# Conical refraction of a pinhole beam: two derivations

## 1. Setting, conventions, result

A monochromatic beam enters a transparent, non-gyrotropic biaxial plate of thickness $l$ through a soft-edged pinhole on its entrance face. Both faces are normal to an optic axis, taken as $z$. Fields vary as $e^{-i\omega t}$.

- Principal indices $n_1<n_2<n_3$; $\eta_j=1/n_j^2$ are the principal values of the inverse relative permittivity $\eta$.
- $k_0=\omega/c$, $k=n_2k_0$.
- Pinhole width $w$; scaled radius $\rho=r/w$; scaled transverse wavevector $\mathbf P=w\mathbf p$ with polar angle $\phi_P$.
- Cone parameter
$$A=\tfrac12 n_2^2\,g,\qquad g=\sqrt{(\eta_1-\eta_2)(\eta_2-\eta_3)} .$$
- Scaled ring radius $\rho_0=Al/w$.
- Scaled propagation distance, for a plane at distance $d$ beyond the exit face,
$$Z=\frac{d+l/n_2}{k_0w^2}.$$
- Circular unit vectors $\mathbf e_\pm=(1,\pm i)/\sqrt2$, with spin $\pm\hbar$ per photon along $z$.

The incident field is $a_0(\rho)\,\mathbf e_+$, with the Hankel pair
$$a(P)=\int_0^\infty a_0(\rho)J_0(\rho P)\,\rho\,d\rho,\qquad a_0(\rho)=\int_0^\infty a(P)J_0(\rho P)\,P\,dP .$$

**Result.** Up to a constant transmission factor and an overall phase, the field behind the plate is
$$\mathbf d=B_0\,\mathbf e_++e^{i\phi}B_1\,\mathbf e_-,\qquad I=|B_0|^2+|B_1|^2,$$
$$B_0=\int_0^\infty P\,a(P)\,e^{-iZP^2/2}\cos(\rho_0P)\,J_0(\rho P)\,dP,$$
$$B_1=\int_0^\infty P\,a(P)\,e^{-iZP^2/2}\sin(\rho_0P)\,J_1(\rho P)\,dP .$$
Here $(\rho,\phi)$ are polar coordinates about the point $x=Al$, $y=0$.

**The tensor near the axis.** Both routes need $\eta$ in axes adapted to the optic axis. That axis lies in the 1–3 plane, at an angle $V$ from principal axis 3, with
$$\sin^2V=\frac{\eta_1-\eta_2}{\eta_1-\eta_3},\qquad \cos^2V=\frac{\eta_2-\eta_3}{\eta_1-\eta_3}.$$
Take $\hat z=(\sin V,0,\cos V)$, $\hat x=(-\cos V,0,\sin V)$, $\hat y=(0,-1,0)$. Then
$$\eta=\begin{pmatrix}\eta_2&0&-g\\0&\eta_2&0\\-g&0&\eta_{zz}\end{pmatrix},\qquad \eta_{zz}=\eta_1+\eta_3-\eta_2 .$$

## 2. Route I: wave normals and the angular spectrum

**Step 1: index near the axis.** For a plane wave with unit normal $\mathbf s$, the displacement $\mathbf D$ is transverse to $\mathbf s$. The projection of $\eta$ on the transverse plane has eigenvalues $1/n^2$.

Put $\mathbf s\simeq\hat z+\boldsymbol\theta$ with small $\boldsymbol\theta=(\theta_x,\theta_y)$. To first order, a transverse basis is $\hat x-\theta_x\hat z$, $\hat y-\theta_y\hat z$. In this basis
$$\frac1{n^2}\;\to\;\eta_2+g\begin{pmatrix}2\theta_x&\theta_y\\\theta_y&0\end{pmatrix}
=\eta_2+g\,(\theta_x+\theta_x\sigma_z+\theta_y\sigma_x).$$
Taking the inverse square root to first order gives
$$n\;\to\;n_2\left[1-A(\theta_x+\theta_x\sigma_z+\theta_y\sigma_x)\right].$$

**Step 2: longitudinal wavevector.** Use $k_z=k_0n\cos\theta$ and $\mathbf p=k\boldsymbol\theta$. Keep terms of order $\theta^2$ and $A\theta$; drop $\theta^2$ times a birefringence. Then
$$k_z=k-\frac{p^2}{2k}-Ap_x-Ap\,M,\qquad M=\sigma_z\cos\phi_P+\sigma_x\sin\phi_P .$$
Propagation through the plate multiplies each plane wave by $e^{ik_zl}$.

The factor $e^{-iAp_xl}$ shifts the pattern by $Al$ along $+x$. The shift is absorbed by measuring $\rho$ and $\phi$ from $x=Al$.

**Step 3: the remaining evolution.** Flat faces conserve $\mathbf p$. Free propagation over $d$ adds the phase $-p^2d/(2k_0)$. The plate contributes $-p^2l/(2n_2k_0)$. Their sum is $-ZP^2/2$, so the evolution operator is
$$U=e^{-iZP^2/2}\,e^{-i\rho_0PM}.$$
Since $M^2=1$, the exponential series separates into even and odd parts:
$$U=e^{-iZP^2/2}\left[\cos(\rho_0P)-i\sin(\rho_0P)\,M\right].$$

**Step 4: circular input.** Direct multiplication gives $M\mathbf e_+=e^{i\phi_P}\mathbf e_-$. Hence
$$\mathbf d=\frac1{2\pi}\int d^2P\;e^{i\mathbf P\cdot\boldsymbol\rho}\,a(P)\,e^{-iZP^2/2}\left[\cos(\rho_0P)\,\mathbf e_+-i\sin(\rho_0P)\,e^{i\phi_P}\mathbf e_-\right].$$

**Step 5: angular integrals.** For $m=0,1$,
$$\frac1{2\pi}\int_0^{2\pi}e^{iP\rho\cos(\phi_P-\phi)}e^{im\phi_P}\,d\phi_P=i^mJ_m(P\rho)\,e^{im\phi}.$$
The first term becomes $B_0\mathbf e_+$. In the second, $(-i)(i)=1$, which leaves $e^{i\phi}B_1\mathbf e_-$. The unit vectors are orthogonal, so $I=|B_0|^2+|B_1|^2$. $\blacksquare$

## 3. Route II: field equation and radial modes

This route uses neither the wave-normal eigenvalue problem nor a plane-wave expansion.

**Step 1: envelope equation.** Inside the plate write $\mathbf D=(\mathbf d+d_z\hat z)\,e^{ikz}$, with $\mathbf d$ transverse. In units with $\varepsilon_0=1$, $\mathbf E=\eta\mathbf D$, and Maxwell's equations give
$$-\nabla^2\mathbf E+\nabla(\nabla\cdot\mathbf E)=k_0^2\mathbf D,\qquad \nabla\cdot\mathbf D=0 .$$
For a slowly varying envelope the divergence condition yields $d_z=(i/k)\nabla_\perp\!\cdot\mathbf d$. Then
$$\mathbf E_\perp=\eta_2\mathbf d-g\,d_z\hat x,\qquad E_z=-g\,d_x+\eta_{zz}d_z .$$
Insert these in the transverse part and use $k^2\eta_2=k_0^2$:
$$-\eta_2(2ik\partial_z+\nabla_\perp^2)\mathbf d-ikg\left[\hat x\,\nabla_\perp\!\cdot\mathbf d+\nabla_\perp d_x\right]+(\eta_2-\eta_{zz})\nabla_\perp(\nabla_\perp\!\cdot\mathbf d)=0 .$$
Dropped here are $\partial_z^2\mathbf d$ and terms in $g$ with two or more derivatives. Drop also the last term, on the premise $|n_2^2\eta_{zz}-1|\ll1$. The bracket is $(\partial_x+\sigma_z\partial_x+\sigma_x\partial_y)\mathbf d$, so
$$i\partial_z\mathbf d=-\frac{\nabla_\perp^2}{2k}\mathbf d-iA\,(\partial_x+\sigma_z\partial_x+\sigma_x\partial_y)\,\mathbf d .$$
The scalar term $-iA\partial_x$ is removed by the moving coordinate $x-Az$.

**Step 2: radial equations.** Acting on circular vectors,
$$(\sigma_z\partial_x+\sigma_x\partial_y)f\mathbf e_\pm=\left[(\partial_x\pm i\partial_y)f\right]\mathbf e_\mp .$$
The form $\mathbf d=F(\rho,z)\mathbf e_++e^{i\phi}G(\rho,z)\mathbf e_-$ is therefore preserved. With $\Delta_m=\partial_\rho^2+\rho^{-1}\partial_\rho-m^2/\rho^2$,
$$i\partial_zF=-\frac{\Delta_0F}{2kw^2}-\frac{iA}{w}\left(\partial_\rho+\frac1\rho\right)G,\qquad
i\partial_zG=-\frac{\Delta_1G}{2kw^2}-\frac{iA}{w}\,\partial_\rho F .$$

**Step 3: modes.** Try $F=fJ_0(P\rho)e^{-i\kappa z}$ and $G=hJ_1(P\rho)e^{-i\kappa z}$, which are regular on the axis. The Bessel relations $\partial_\rho J_0(P\rho)=-PJ_1(P\rho)$ and $(\partial_\rho+1/\rho)J_1(P\rho)=PJ_0(P\rho)$ turn the system into
$$\left(\kappa-\frac{P^2}{2kw^2}\right)f=-\frac{iAP}{w}h,\qquad \left(\kappa-\frac{P^2}{2kw^2}\right)h=\frac{iAP}{w}f .$$
There are two solutions for each $P$:
$$h=\pm if,\qquad \kappa_\pm=\frac{P^2}{2kw^2}\pm\frac{AP}{w}.$$

**Step 4: entrance condition.** At $z=0$, $G=0$ and $F=a_0$. The first condition makes the two weights equal; the Hankel pair makes each equal to $a(P)/2$. At $z=l$ the common phase is $e^{-iP^2l/(2kw^2)}$, and the sums over the two branches are
$$\tfrac12\left(e^{-i\rho_0P}+e^{i\rho_0P}\right)=\cos(\rho_0P),\qquad
\tfrac i2\left(e^{-i\rho_0P}-e^{i\rho_0P}\right)=\sin(\rho_0P).$$

**Step 5: beyond the plate.** In free space $A=0$ and $k\to k_0$. Each Bessel mode acquires $e^{-iP^2d/(2k_0w^2)}$. The combined phase is $e^{-iZP^2/2}$, hence $F=B_0$ and $G=B_1$. $\blacksquare$

## 4. Consequences for $\rho_0\gg1$

Take a pinhole with amplitude transmission $a_0=e^{-\rho^2/2}$. Its transform is $a=e^{-P^2/2}$.

**Two rings and a dark ring.** Consider the plane $Z=0$ at fixed $s=\rho-\rho_0$. Replace the Bessel functions by their large-argument forms:
$$J_0(x)\simeq\sqrt{\tfrac{2}{\pi x}}\cos\left(x-\tfrac\pi4\right),\qquad J_1(x)\simeq\sqrt{\tfrac{2}{\pi x}}\sin\left(x-\tfrac\pi4\right).$$
The error is bounded by a constant times $x^{-3/2}$, which adds $O(\rho_0^{-3/2})$ to $B_0$ and $B_1$. Product formulas give phases with $\rho-\rho_0$ and with $\rho+\rho_0$. The latter integrate to zero as $\rho_0\to\infty$. Both amplitudes reduce to
$$B_0\simeq B_1\simeq\frac{F(s)}{\sqrt{2\pi\rho_0}},\qquad F(s)=\int_0^\infty\sqrt P\,e^{-P^2/2}\cos\left(sP-\tfrac\pi4\right)dP,$$
$$I\simeq\frac{F(s)^2}{\pi\rho_0}.$$
Expanding the cosine and integrating term by term,
$$F=\frac1{\sqrt2}\left[\frac{\Gamma(3/4)}{2^{1/4}}\,{}_1F_1\!\left(\tfrac34;\tfrac12;-\tfrac{s^2}2\right)+2^{1/4}\,\Gamma(5/4)\,s\;{}_1F_1\!\left(\tfrac54;\tfrac32;-\tfrac{s^2}2\right)\right].$$

Equivalently $F=\sqrt{\pi/2}\,e^{-s^2/4}D_{1/2}(s)$, with the parabolic cylinder function $D_\nu$. It decays at $s\to+\infty$ and obeys
$$D_\nu''+\left(\nu+\tfrac12-\tfrac{s^2}4\right)D_\nu=0 .$$

- By Sturm comparison with $D_1=s\,e^{-s^2/4}$, which has one zero, $D_{1/2}$ has at most one.
- $F(0)>0$, while $F\to-\tfrac12\sqrt\pi\,|s|^{-3/2}$ for $s\to-\infty$. So $F$ has one zero, at $s<0$. This is the Poggendorff dark ring.
- $F'=-\sqrt{\pi/2}\,e^{-s^2/4}D_{3/2}$. Comparison with $D_2=(s^2-1)e^{-s^2/4}$ allows at most two zeros of $F'$. Since $F$ vanishes at both ends, there is one extremum on each side of the dark ring: two bright rings.

**Axial spike.** Now let $\rho_0\to\infty$ at fixed $\rho$ and fixed $Z/\rho_0>0$. The phase $-ZP^2/2+\rho_0P$ is stationary at $P=\rho_0/Z$; the phase with $-\rho_0P$ has no stationary point for $P>0$. Stationary phase gives
$$I\simeq\frac{\pi\rho_0^2}{2Z^3}\,e^{-\rho_0^2/Z^2}\left[J_0^2(q)+J_1^2(q)\right],\qquad q=\frac{\rho_0\rho}{Z}.$$
The bracket has derivative $-2J_1^2(q)/q\le0$, so the intensity peaks on the axis. This is the Raman spike. Along the axis, $-3/Z+2\rho_0^2/Z^3=0$ locates its maximum at
$$Z_R=\rho_0\sqrt{2/3}.$$

**Angular momentum.** The $\mathbf e_+$ part carries orbital number 0 and spin $+1$; the $\mathbf e_-$ part carries orbital number 1 and spin $-1$. By Parseval's theorem for Hankel transforms, the power fraction in the second part is
$$f_1=\frac{\int_0^\infty P|a|^2\sin^2(\rho_0P)\,dP}{\int_0^\infty P|a|^2\,dP}.$$
Per photon, $\langle L_z\rangle=\hbar f_1$ and $\langle S_z\rangle=\hbar(1-2f_1)$. Write $\sin^2(\rho_0P)=\tfrac12-\tfrac12\cos(2\rho_0P)$. The Riemann–Lebesgue lemma removes the cosine as $\rho_0\to\infty$, so $f_1\to\tfrac12$:
$$\langle L_z\rangle\to\hbar/2,\qquad\langle S_z\rangle\to0 .$$
The incident photon carried $\hbar$; the plate takes up the other $\hbar/2$.

## 5. Numbers for a model plate

The plate is a model crystal with assumed indices $n_1=$ 1.60, $n_2=$ 1.65, $n_3=$ 1.70. Given are a vacuum wavelength of 600 nm, $l=$ 10 mm and $w=$ 10 µm.

- Cone parameter: $A=$ 0.0303 rad.
- Ring radius scale: $Al=$ 303 µm, so $\rho_0=$ 30.3.
- Premise of Route II: $|n_2^2\eta_{zz}-1|=$ 0.0055.
- Exit face: $Z=$ 5.79. The plane $Z=0$ lies at $d=-l/n_2$, a virtual plane 6.06 mm before the exit face.

Leading-order ring positions in the plane $Z=0$:

| Feature | $s$ | Radius (µm) |
|---|---|---|
| Outer bright ring | 0.551 | 309 |
| Dark ring | −0.765 | 296 |
| Inner bright ring | −1.75 | 286 |

The outer ring is brighter than the inner one by a factor 4.74.

The scaled offset $s=\rho-\rho_0$ is varied across the rings in the plane $Z=0$, at fixed $\rho_0=$ 30.3, and the intensity from the full integrals $B_0$ and $B_1$ is plotted beside the leading-order form $F(s)^2/(\pi\rho_0)$. The two curves lie close together, with a strong outer ring and a weak inner ring on either side of the dark ring at $s=$ −0.765.

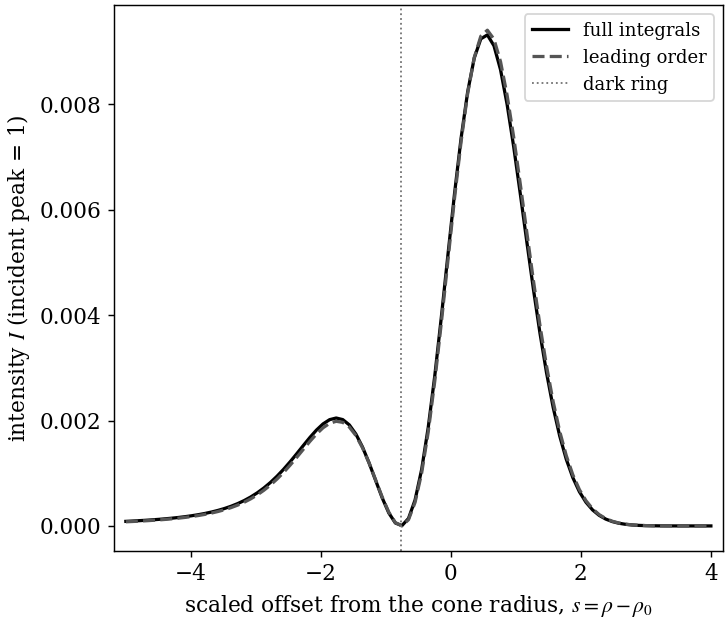

The spike is strongest at $Z_R=$ 24.8, which is $d=$ 19.9 mm beyond the exit face. There its intensity falls to half the axial value at a radius of 13.7 µm. The orbital angular momentum is 0.5003 $\hbar$ per photon.

## 6. What each route assumes

**Both routes:**

- a homogeneous, lossless, non-gyrotropic plate, wide compared with the beam, with faces normal to the optic axis;
- monochromatic light with $p\ll k$ and $A\ll1$, and birefringent corrections to the $p^2$ term dropped;
- equal transmission of both polarisations at the faces, and no multiple reflections.

**Route I** assumes that the field is a superposition of plane waves, each governed by the index of its own wave normal. The operator $U$ holds for any incident profile and polarisation; circular symmetry enters at Step 4.

**Route II** assumes a slowly varying envelope from the start, so that $\partial_z^2\mathbf d$ can be dropped. It needs a rotationally symmetric, circularly polarised input, regularity on the axis, and the Hankel inversion theorem for $a_0$. In exchange, the two cone branches appear directly as radial modes with $\kappa_\pm$.

**The limits of Section 4** assume in addition $\rho_0\gg1$ and, for the ring profile and the position of the spike, the Gaussian pinhole. The angular-momentum limit needs an integrable $P|a|^2$ and no particular profile.